## Elastic polyimide as an assumption: the crack-tip exponent when the polymer relaxes

A crack runs straight through a SiN passivation layer and stops with its tip on the polyimide beneath. If both solids are linear elastic, the stress near the tip varies as $r^{-s}$ with a fixed $s$. Here the elasticity of the polyimide is dropped: its moduli relax by a small fraction, and the resulting change of the exponent is derived to first order in that fraction.

### Conventions and the elastic result

Material 1 is the uncracked polyimide and fills $x>0$. Material 2 is the cracked SiN and fills $x<0$. The crack lies on the negative $x$ axis with its tip at $r=0$, its faces are free of traction, the interface is perfectly bonded, and the load is symmetric about the crack line. Both solids are isotropic and in plane strain, with shear moduli $\mu_j$, Poisson's ratios $0\le\nu_j<1/2$ and $\kappa_j=3-4\nu_j$. With $c_j=(\kappa_j+1)/\mu_j$, the Dundurs parameters are

$$\alpha=\frac{c_2-c_1}{c_1+c_2},\qquad \beta=\frac{(\kappa_2-1)/\mu_2-(\kappa_1-1)/\mu_1}{c_1+c_2}.$$

Thus $\alpha>0$ when material 1 has the larger plane-strain modulus. The elastic result is

$$\cos\pi s=\frac{2(\beta-\alpha)}{1+\beta}(1-s)^2+\frac{\alpha+\beta^2}{1-\beta^2},\qquad 0<s<1. \tag{1}$$

### Where elasticity enters the derivation

Put $\lambda=1-s$, so that displacements vary as $r^\lambda$. In the Kolosov–Muskhelishvili representation, with $z=re^{i\theta}$,

$$2\mu(u_x+iu_y)=(\kappa+1)\varphi-F,\qquad F=\varphi+z\,\overline{\varphi'}+\overline{\psi}.$$

$F$ is constant along a traction-free line and continuous, up to a constant, across a bonded interface. For $\lambda>0$ every term vanishes at $r=0$, so these constants are zero.

Symmetry lets the upper half-plane stand for the whole. In material 1 take $\varphi=az^\lambda$ and $\psi=bz^\lambda$ with real $a,b$. In material 2 take $\varphi=Aw^\lambda$ and $\psi=Bw^\lambda$, where $w=re^{i(\theta-\pi)}$ and $A=p+iq$. The free crack face $\theta=\pi$ requires $\overline B=-A-\lambda\overline A$.

On the interface $\theta=\pi/2$, write $\omega=e^{i\pi\lambda}$ and $G=r^{-\lambda}e^{i\pi\lambda/2}F$. Evaluated from the two sides,

$$G=a(\omega-\lambda)+b,\qquad G=A(1-\omega)-2\lambda\overline A\,\omega .$$

Because $b$ is real and otherwise free, traction continuity leaves one condition,

$$\operatorname{Im}G=a\sin\pi\lambda. \tag{2}$$

Continuity of displacement gives

$$c_1a\omega-\frac{G}{\mu_1}=c_2A-\frac{G}{\mu_2}. \tag{3}$$

**This is where the assumption enters.** In (3), $1/\mu_1$ is a number that multiplies the present traction. In a relaxing solid the present displacement depends on the traction history, and the number must be replaced by an operator in time.

To finish the elastic case, divide (3) by $(c_1+c_2)/2$:

$$(1-\alpha)a\omega=(1+\alpha)A+(\beta-\alpha)G. \tag{4}$$

Let $C=\cos\pi\lambda$ and $S=\sin\pi\lambda$. The imaginary part of (4), with (2), gives

$$q=\frac{(1-\beta)S}{1+\alpha}\,a.$$

Inserting this in (2) and dividing by $S$, which is nonzero for $0<\lambda<1$, gives

$$(1+2\lambda)\,p=\left[\frac{(1-\beta)(1-C+2\lambda C)}{1+\alpha}-1\right]a .$$

If $a$ were zero, the whole field would vanish, so $a\ne0$. The real part of (4) then becomes

$$\begin{aligned}(1-\alpha^2)(1+2\lambda)C={}&\left[1+\beta-(\beta-\alpha)(1+2\lambda)C\right]\left[-(\alpha+\beta)-(1-\beta)(1-2\lambda)C\right]\\&+(\beta-\alpha)(1-\beta)(1-4\lambda^2)S^2 .\end{aligned}$$

With $S^2=1-C^2$ the terms in $C^2$ cancel. Collecting the rest and dividing by 2 leaves

$$D(\lambda,\alpha,\beta)\equiv(1-\beta^2)\cos\pi\lambda+\alpha+\beta^2+2\lambda^2(\beta-\alpha)(1-\beta)=0. \tag{5}$$

Since $\cos\pi\lambda=-\cos\pi s$, equation (5) is equation (1).

The root in $0<\lambda<1$ is unique. The end values are $D(0)=1+\alpha>0$ and $D(1)=-(1+\alpha)(1-2\beta)$. The definition of $\beta$ and the stated range of $\nu_j$ give $\beta<1/2$, so $D(1)<0$. The derivative is

$$D_\lambda=\lambda\left[4(\beta-\alpha)(1-\beta)-\pi(1-\beta^2)\frac{\sin\pi\lambda}{\lambda}\right],$$

and its bracket increases with $\lambda$. Hence $D$ first falls and can afterwards rise at most once, towards a negative end value. It crosses zero once, with $D_\lambda<0$ there.

### Letting the polyimide relax

Keep SiN elastic and let the shear relaxation modulus of material 1 be

$$\mu_1(t)=\mu_{1}^{0}\,[1-\varepsilon g(t)],\qquad g(t)=1-e^{-t/\tau}. \tag{6}$$

The bulk modulus is taken to relax in the same proportion, so $\nu_1$ and $\kappa_1$ stay constant. The load is applied as a step at $t=0$ and then held. The crack does not advance, strains are small, and inertia is left out.

For a function $f(t)$ define the transform $\tilde f(P)=P\int_0^\infty f(t)e^{-Pt}\,dt$ with $P>0$. A constant is its own transform. The correspondence principle states that the transformed fields obey the elastic equations with $\mu_1$ replaced by

$$\tilde\mu_1(P)=\mu_1^0[1-\varepsilon\tilde g(P)],\qquad \tilde g(P)=\frac{1}{1+P\tau}.$$

Equation (5) therefore holds for each $P$, with a root $\tilde\lambda(P)$. To first order in $\varepsilon$,

$$\tilde\lambda(P)=\lambda_0-\varepsilon\Lambda\tilde g(P),\qquad \Lambda=\frac{d\lambda}{d\ln\mu_1}, \tag{7}$$

where $\lambda_0=1-s_0$ belongs to the unrelaxed moduli and $\Lambda$ is evaluated there. If $\Lambda\neq0$, the root changes with $P$. A single product of a power of $r$ and a function of time then no longer solves the problem.

#### Return to the time domain

Let $\sigma(r,t)$ be the opening stress $\sigma_{yy}$ on the line ahead of the crack, and let $L$ be a fixed reference length. In the region where the leading term carries the stress,

$$\tilde\sigma(r,P)=\left[K_0+\varepsilon\tilde K_1(P)\right]\left(\frac rL\right)^{-s_0-\varepsilon\Lambda\tilde g(P)} .$$

The amplitude correction $\tilde K_1$ depends on the layer geometry and the loading. Expansion at fixed $r$ gives

$$\tilde\sigma=K_0\left(\frac rL\right)^{-s_0}\left[1+\varepsilon\frac{\tilde K_1(P)}{K_0}-\varepsilon\Lambda\tilde g(P)\ln\frac rL\right]+O(\varepsilon^2).$$

Each first-order term contains one function of $P$, so the inversion needs no product of transforms:

$$\sigma(r,t)=K_0\left(\frac rL\right)^{-s_0}\left[1+\varepsilon\frac{K_1(t)}{K_0}-\varepsilon\Lambda g(t)\ln\frac rL\right]+O(\varepsilon^2). \tag{8}$$

The first correction is thus a logarithm of distance. Define the local exponent $n=-\partial\ln\sigma/\partial\ln r$. The unknown amplitude $K_1(t)$ does not depend on $r$ and drops out:

$$\boxed{\,n(t)=s_0+\varepsilon\Lambda g(t)+O(\varepsilon^2)\,} \tag{9}$$

To this order, the exponent at time $t$ is the elastic exponent evaluated with the current relaxation modulus $\mu_1(t)$.

#### The coefficient

At fixed $\nu_1$, $\nu_2$ and $\mu_2$, differentiation of the Dundurs parameters gives

$$\frac{d\alpha}{d\ln\mu_1}=\frac{1-\alpha^2}{2},\qquad \frac{d\beta}{d\ln\mu_1}=\frac{1-\alpha}{2}(k_1+\beta),\qquad k_1=\frac{1-2\nu_1}{2(1-\nu_1)}.$$

Differentiating $D=0$ then yields

$$\Lambda=-\frac{1}{D_\lambda}\left[D_\alpha\,\frac{1-\alpha^2}{2}+D_\beta\,\frac{1-\alpha}{2}(k_1+\beta)\right], \tag{10}$$

with

$$D_\alpha=1-2\lambda^2(1-\beta),\qquad D_\beta=2\beta(1-\cos\pi\lambda)+2\lambda^2(1-2\beta+\alpha).$$

Two limits show how the contrast controls the correction.

**Equal elastic constants.** Here $\alpha=\beta=0$ and $\lambda_0=1/2$. Equation (10) reduces to $\Lambda=(1+k_1)/(4\pi)$. Relaxation on one side of the interface is enough to move the exponent away from $1/2$.

**Very compliant material 1.** As $\mu_1/\mu_2\to0$, $\alpha\to-1$ and $\lambda\to0$. Expansion of (5) gives

$$\lambda^2\simeq\frac{2(1+\alpha)}{(\pi^2-4)(1-\beta^2)}. \tag{11}$$

In this limit $1+\alpha$ is proportional to $\mu_1$, while $\beta$ tends to the constant $-k_1$. Hence $\lambda\propto\mu_1^{1/2}$ and $\Lambda/\lambda\to1/2$. A small fractional loss of modulus reduces $1-s$ by half that fraction. The absolute change of $s$ is small because $1-s$ itself is small.

### Size for SiN on polyimide

Consider a model pair with assumed Young's moduli of 200 GPa for SiN and 3 GPa for unrelaxed polyimide, and assumed Poisson's ratios of 0.25 and 0.35. The numbers below belong to this model. The Dundurs parameters are

- $\alpha$ = −0.9685
- $\beta$ = −0.2219

The root of (5) is $\lambda_0$ = 0.1057, so the elastic exponent is $s_0$ = 0.8943. It exceeds the value $1/2$ of a homogeneous solid.

The definition of $n$ requires a nonzero opening stress ahead of the tip. From the potentials, this stress is $\lambda r^{\lambda-1}[(1+\lambda)a+b]$. For the present root the bracket equals 2.45 $a$, so the requirement is met.

Equation (10) gives $\Lambda$ = 0.05116. The ratio $\Lambda/\lambda_0$ is 0.484, to be compared with the compliant limit $1/2$. Since $\Lambda$ is positive, relaxation raises the exponent.

Let the assumed relaxing fraction be $\varepsilon$ = 0.1 and the assumed relaxation time be $\tau$ = 1000 s. To express the correction as a stress, compare two points ahead of the tip, at $r_1$ = 10 nm and $r_2$ = 100 nm, both assumed to lie where the leading term carries the stress. The ratio $Q=\sigma(r_1,t)/\sigma(r_2,t)$ follows from (8):

$$\frac{Q(t)}{Q(0)}=1+\varepsilon\Lambda g(t)\ln\frac{r_2}{r_1}+O(\varepsilon^2). \tag{12}$$

Its elastic starting value is $Q(0)=(r_2/r_1)^{s_0}$ = 7.84. The first-order results are:

| Time (s) | $g(t)$ | $n(t)$ | $Q(t)/Q(0)$ |
|---|---|---|---|
| 0 | 0 | 0.8943 | 1 |
| 300 | 0.259 | 0.8956 | 1.0031 |
| 1000 | 0.632 | 0.8976 | 1.0074 |
| 3000 | 0.950 | 0.8992 | 1.0112 |
| $t\to\infty$ | 1 | 0.8994 | 1.0118 |

After full relaxation the exponent has increased by 0.00512, which is 0.572 percent of $s_0$. The same shift reduces $1-s$ by 4.84 percent. The stress ratio between the two points has grown by 1.18 percent.

The long-time state also tests the truncation at first order. Once relaxation is complete, the polyimide responds to the held load as an elastic solid with modulus $(1-\varepsilon)\mu_1^0$. Solving (5) with that modulus, without expansion in $\varepsilon$, gives the exponent 0.8996. The corresponding shift is 0.00526, against 0.00512 from (9). The first-order formula therefore misses 2.80 percent of the long-time shift for the chosen $\varepsilon$.

The truncation at first order is tested in the plot for other relaxing fractions, with the unrelaxed moduli held at 200 GPa for SiN and 3 GPa for polyimide and Poisson's ratios of 0.25 and 0.35. Both curves start from $s_0$ with the same slope, and the first-order line falls increasingly below the full root as $\varepsilon$ grows.

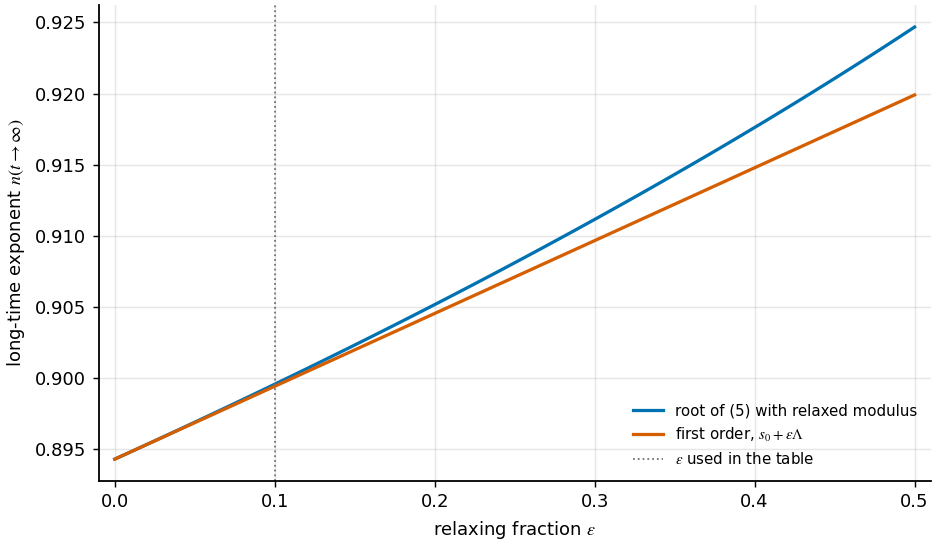

Treating the polyimide as elastic thus fixes $n$ at $s_0$. Under the premises of a stationary crack, a held load and a constant Poisson's ratio, a small relaxation replaces this constant by $s_0+\varepsilon\Lambda g(t)$.